Positive cell averages in discontinuous Galerkin advection

1. Equation, mesh and conventions

Consider the linear advection equation

∂u/∂t + a ∂u/∂x = 0,

with constant real speed a ≠ 0 and a density u that should stay nonnegative. In a deterministic Boltzmann solver u is the distribution function, and x may be a component of the wavevector along which the electric field drives the carriers.

The line is divided into cells I_j = (x_{j−1/2}, x_{j+1/2}) of width Δx_j, which may differ from cell to cell. The mesh is periodic with at least two cells, or else nonnegative values are prescribed at its inflow end. On each cell the numerical solution u_j(x) is a polynomial of degree at most p. Neighbouring polynomials need not agree at the shared face. The reference coordinate ξ runs from −1 to 1 across a cell:

x = x_j + (Δx_j/2) ξ, where x_j is the cell centre.

A bar denotes the cell average,

ū_j = (1/Δx_j) ∫ over I_j of u_j dx = ½ ∫₋₁¹ u_j dξ.

Unprimed quantities belong to the old time level. Primed cell quantities, such as ū_j′, belong to the new level, a time Δt later. A prime on a Legendre polynomial denotes its derivative.

The quadrature nodes are the N Gauss–Lobatto points −1 = ξ_1 < ξ_2 < … < ξ_N = 1, with N ≥ 2 and

2N − 3 ≥ p. (1)

The value of u_j at node i is written u_{j,i}. The traces at the two cell faces are u_{j,1} on the left and u_{j,N} on the right.

The result to be derived is as follows. If u_{j,i} ≥ 0 for all cells and nodes, then one forward Euler step with upwind fluxes gives ū_j′ ≥ 0 in each cell, provided that

|a| Δt/Δx_j ≤ 1/[N(N − 1)] for all j. (2)

2. The equation for the average

Multiply the advection equation by a polynomial test function v of degree at most p, integrate over I_j, and integrate the spatial term by parts. At each face the two-valued trace is replaced by a single upwind value û. This gives

∫ (∂u_j/∂t) v dx − a ∫ u_j (dv/dx) dx + a û_{j+1/2} v(x_{j+1/2}) − a û_{j−1/2} v(x_{j−1/2}) = 0,

where the integrals run over I_j and v is evaluated from inside the cell. In the forward Euler method the time derivative becomes (u_j′ − u_j)/Δt and everything else is evaluated at the old time.

The constant v = 1 is an admissible test function for every p ≥ 0. Its derivative vanishes, so the volume term drops out:

ū_j′ = ū_j − (a Δt/Δx_j)(û_{j+1/2} − û_{j−1/2}). (3)

The polynomial degree therefore affects the new average only through the old average and the old face traces. To find a sign condition, the old average must be related to those traces. Gauss–Lobatto quadrature does this because its nodes include both faces.

3. The quadrature rule

Let m = N − 1, and let P_m be the Legendre polynomial normalised by P_m(1) = 1. It has m simple zeros in (−1, 1). By Rolle's theorem its derivative P_m′ has a zero between each neighbouring pair, which accounts for all m − 1 zeros of P_m′. These are the interior Gauss–Lobatto nodes; the remaining two nodes are −1 and 1.

Let ℓ_i be the polynomial of degree N − 1 that equals 1 at ξ_i and 0 at the other nodes. Define weights normalised for averages,

ω_i = ½ ∫₋₁¹ ℓ_i dξ.

Exactness. Let g be a polynomial of degree at most 2N − 3. Division by (1 − ξ²)P_m′, whose degree is N, gives

g = (1 − ξ²) P_m′ s + r,

where r has degree at most N − 1 and s has degree at most N − 3. For N = 2 the quotient s is zero. Integration by parts gives

∫₋₁¹ (1 − ξ²) P_m′ s dξ = −∫₋₁¹ P_m d[(1 − ξ²)s]/dξ dξ = 0.

The boundary term vanishes because of the factor 1 − ξ². The last integral vanishes because the differentiated polynomial has degree at most N − 2 = m − 1, and P_m is orthogonal to all such polynomials.

Thus g and r have the same average. They also have the same values at the nodes, since (1 − ξ²)P_m′ is zero there. Finally, r is reproduced by its N nodal values, r = Σ_i r(ξ_i)ℓ_i. Therefore

½ ∫₋₁¹ g dξ = Σ_i ω_i g(ξ_i), for degree g ≤ 2N − 3. (4)

Taking g = 1 shows that Σ_i ω_i = 1.

Endpoint weight. Apply (4) to g = (1 + ξ)P_m′. Its degree is m = N − 1, which does not exceed 2N − 3 when N ≥ 2. This g vanishes at every node except ξ_N = 1. The left side of (4) follows from integration by parts:

½ ∫₋₁¹ (1 + ξ)P_m′ dξ = ½ [(1 + ξ)P_m]₋₁¹ − ½ ∫₋₁¹ P_m dξ = 1,

because m ≥ 1 makes the last integral zero. The right side is 2ω_N P_m′(1). To evaluate the derivative, put ξ = 1 in Legendre's equation,

(1 − ξ²)P_m″ − 2ξP_m′ + m(m + 1)P_m = 0.

This yields P_m′(1) = m(m + 1)/2. Hence ω_N m(m + 1) = 1, or

ω_N = 1/[N(N − 1)]. (5)

The nodes are symmetric about zero, so reflection exchanges ℓ_1 and ℓ_N and gives ω_1 = ω_N.

Positive interior weights. For an interior node ξ_i, choose

g = (1 − ξ²)[P_m′/(ξ − ξ_i)]².

The quotient is a polynomial because ξ_i is a zero of P_m′. The degree of g is 2 + 2(m − 2) = 2N − 4, so (4) applies. This g is nonnegative on [−1, 1] and is not identically zero, so its average is positive. It vanishes at every node except ξ_i, where its value is (1 − ξ_i²)[P_m″(ξ_i)]². That value is positive because the zero of P_m′ is simple. Equation (4) then implies ω_i > 0.

4. The new average as a nonnegative combination

By (1), the quadrature is exact for u_j, and therefore

ū_j = Σ_{i=1}^N ω_i u_{j,i}. (6)

Set ν_j = |a|Δt/Δx_j.

First let a > 0. Information enters each face from its left. The upwind values are û_{j+1/2} = u_{j,N} and û_{j−1/2} = u_{j−1,N}. Substitution of these and of (6) into (3) gives

ū_j′ = Σ_{i=1}^{N−1} ω_i u_{j,i} + (ω_N − ν_j)u_{j,N} + ν_j u_{j−1,N}. (7)

All nodal values on the right are nonnegative by premise, including the trace from the upstream cell. At an inflow boundary the prescribed nonnegative value replaces that trace. The weights in the first sum are positive, and ν_j is nonnegative. The remaining coefficient is nonnegative when ν_j ≤ ω_N. Equation (5) turns this into (2), so ū_j′ ≥ 0.

Now let a < 0. Information enters from the right, so û_{j+1/2} = u_{j+1,1} and û_{j−1/2} = u_{j,1}. Since a = −|a|, equation (3) becomes

ū_j′ = (ω_1 − ν_j)u_{j,1} + Σ_{i=2}^N ω_i u_{j,i} + ν_j u_{j+1,1}. (8)

The same argument applies, with ω_1 = ω_N. This proves the result for both directions of transport.

In (7) and (8) the coefficients add up to 1. Under condition (2), the new average is thus a convex combination of old nodal values. The outflow node limits the time step: its contribution to the old average has weight ω_N, while the outgoing flux removes ν_j times its value.

5. Choice of N and sharpness

The endpoint weight decreases as N grows. The largest step allowed by (2) is therefore obtained from the smallest N that satisfies (1),

N = ⌈(p + 3)/2⌉,

where the brackets denote rounding up to an integer. The first few cases are:

p = 1: N = 2, ν_j ≤ 1/2
p = 2 or 3: N = 3, ν_j ≤ 1/6
p = 4 or 5: N = 4, ν_j ≤ 1/12

For p ≥ 1 and this smallest N, the bound cannot be enlarged if nonnegativity at the N nodes is all that is known about the old solution. To prove this, take a > 0 and choose in one cell

u_j = C(1 + ξ)P_m′(ξ)/[N(N − 1)], C > 0,

with zero in all other cells and at any inflow boundary. The polynomial has degree N − 1, which is at most p for the smallest N. It equals C at the right face and zero at the other nodes, so the premise is satisfied. Equation (7) reduces to

ū_j′ = C(ω_N − ν_j).

This is negative as soon as ν_j > ω_N. Reflection of the polynomial gives the corresponding example for a < 0.

The premise concerns nodal values and does not require a nonnegative polynomial between the nodes. For N = 4, P_3′ = (15ξ² − 3)/2, and the example becomes C(1 + ξ)(5ξ² − 1)/8. At ξ = 0 it equals −C/8, although its four nodal values are nonnegative.

6. Preparing the next step

Condition (2) controls the new averages, whereas the next step again requires nonnegative nodal values. A linear scaling about the average supplies them.

Let u_j′ be the new polynomial, with ū_j′ ≥ 0, and let M_j be its smallest value at the N nodes. Replace it by

ũ_j = ū_j′ + θ_j(u_j′ − ū_j′), (9)

where θ_j = 1 if M_j ≥ 0, and θ_j = ū_j′/(ū_j′ − M_j) if M_j < 0. In the second case the denominator is positive and 0 ≤ θ_j < 1.

The average of u_j′ − ū_j′ is zero, so the scaling leaves the cell average unchanged. If M_j < 0, every nodal value satisfies

ũ_{j,i} ≥ ū_j′ + θ_j(M_j − ū_j′) = 0.

If M_j ≥ 0, the polynomial is unchanged and its nodal values are already nonnegative. The scaled solution thus meets the premise of the next Euler step. By induction, repeated Euler steps followed by (9) retain nonnegative averages as long as each step obeys (2).

The argument also covers a two-stage time integrator. Let D denote one forward Euler step and S the scaling (9). Starting from u with nonnegative nodal values, form

w = S(Du), then u_new = S(½u + ½Dw).

Under (2), Du has nonnegative averages, so w has nonnegative nodal values. Applying the Euler result to w shows that Dw has nonnegative averages. The average of ½u + ½Dw is half the sum of two nonnegative averages, and the final scaling restores nonnegative nodal values. The same bound (2) therefore suffices for this two-stage method.

7. Illustration: quartic elements for electrons in GaN

Consider electrons in one conduction band of spatially homogeneous GaN, in a uniform field of magnitude 100 kV/cm directed along −z. Collisions are placed in a separate sub-step, so that the field sub-step is pure advection. With q the positive elementary charge, the semiclassical equation of motion ħ dk/dt = −qE gives

∂f/∂t + a ∂f/∂k_z = 0, a = q|E|/ħ > 0,

at fixed transverse wavevector. This speed contains no material parameter. Its value is

a = 0.0152 nm⁻¹ fs⁻¹.

Take a uniform mesh with an assumed cell width Δk = 0.25 nm⁻¹ in the k_z direction. Quartic elements have p = 4. Three nodes would be exact only to degree 3, so N = 4 is needed. The nodes are −1, −1/√5, 1/√5 and 1, with average weights 1/12, 5/12, 5/12 and 1/12. The time-step bound is

Δt ≤ Δk/(12a) = 1.37 fs.

For comparison, the field carries an electron across one full cell in Δk/a = 16.5 fs, which is 12 times the bound.

A specific quartic shows the change of sign. In one cell let

f = f_0(1 + ξ)(5ξ² − 1)(2 − ξ)/8,

with an assumed outflow value f_0 = 0.3, and let f vanish in the upstream cell. The value at ξ = 1 is f_0 and the other three nodal values are zero. The old average is f_0/12 = 0.0250, and (7) gives the new average

f_0(1/12 − aΔt/Δk).

For Δt = 1 fs, which satisfies the bound, the new average is 0.00677. For Δt = 2 fs, which violates it, the new average is −0.0115. On this model mesh, the longer step thus produces a negative cell population from nonnegative nodal data, while the shorter step keeps the population positive.

The choice of a quartic with only one nonzero nodal value is drawn here across its cell at the old time level, for f_0 = 0.3, together with its four nodal values and its average. The curve is negative between the two interior nodes and rises steeply to f_0 at the outflow face, far above the old average. The outgoing flux is set by this high face value, which is why it can remove more than the cell contains.

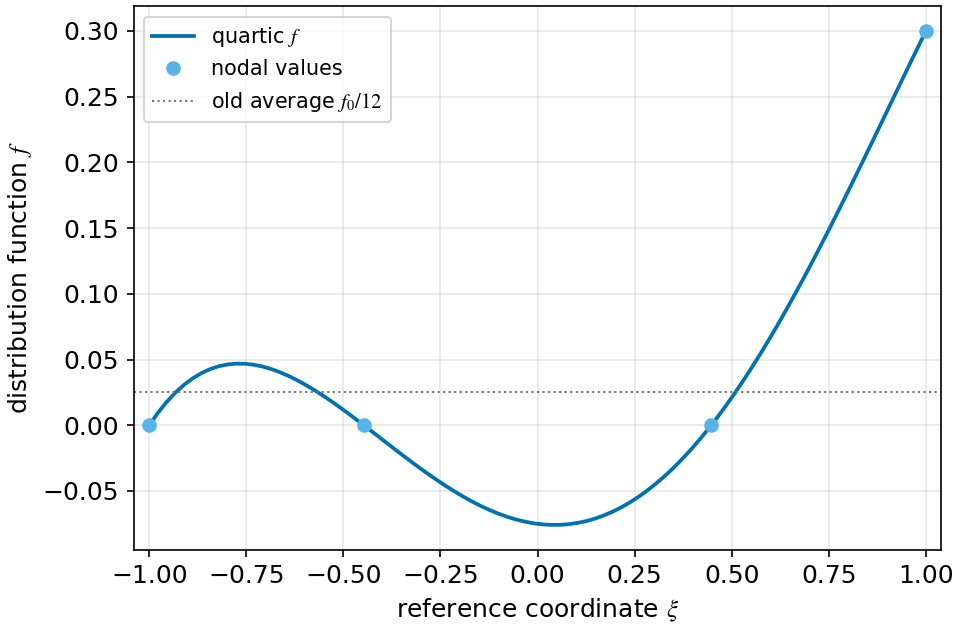

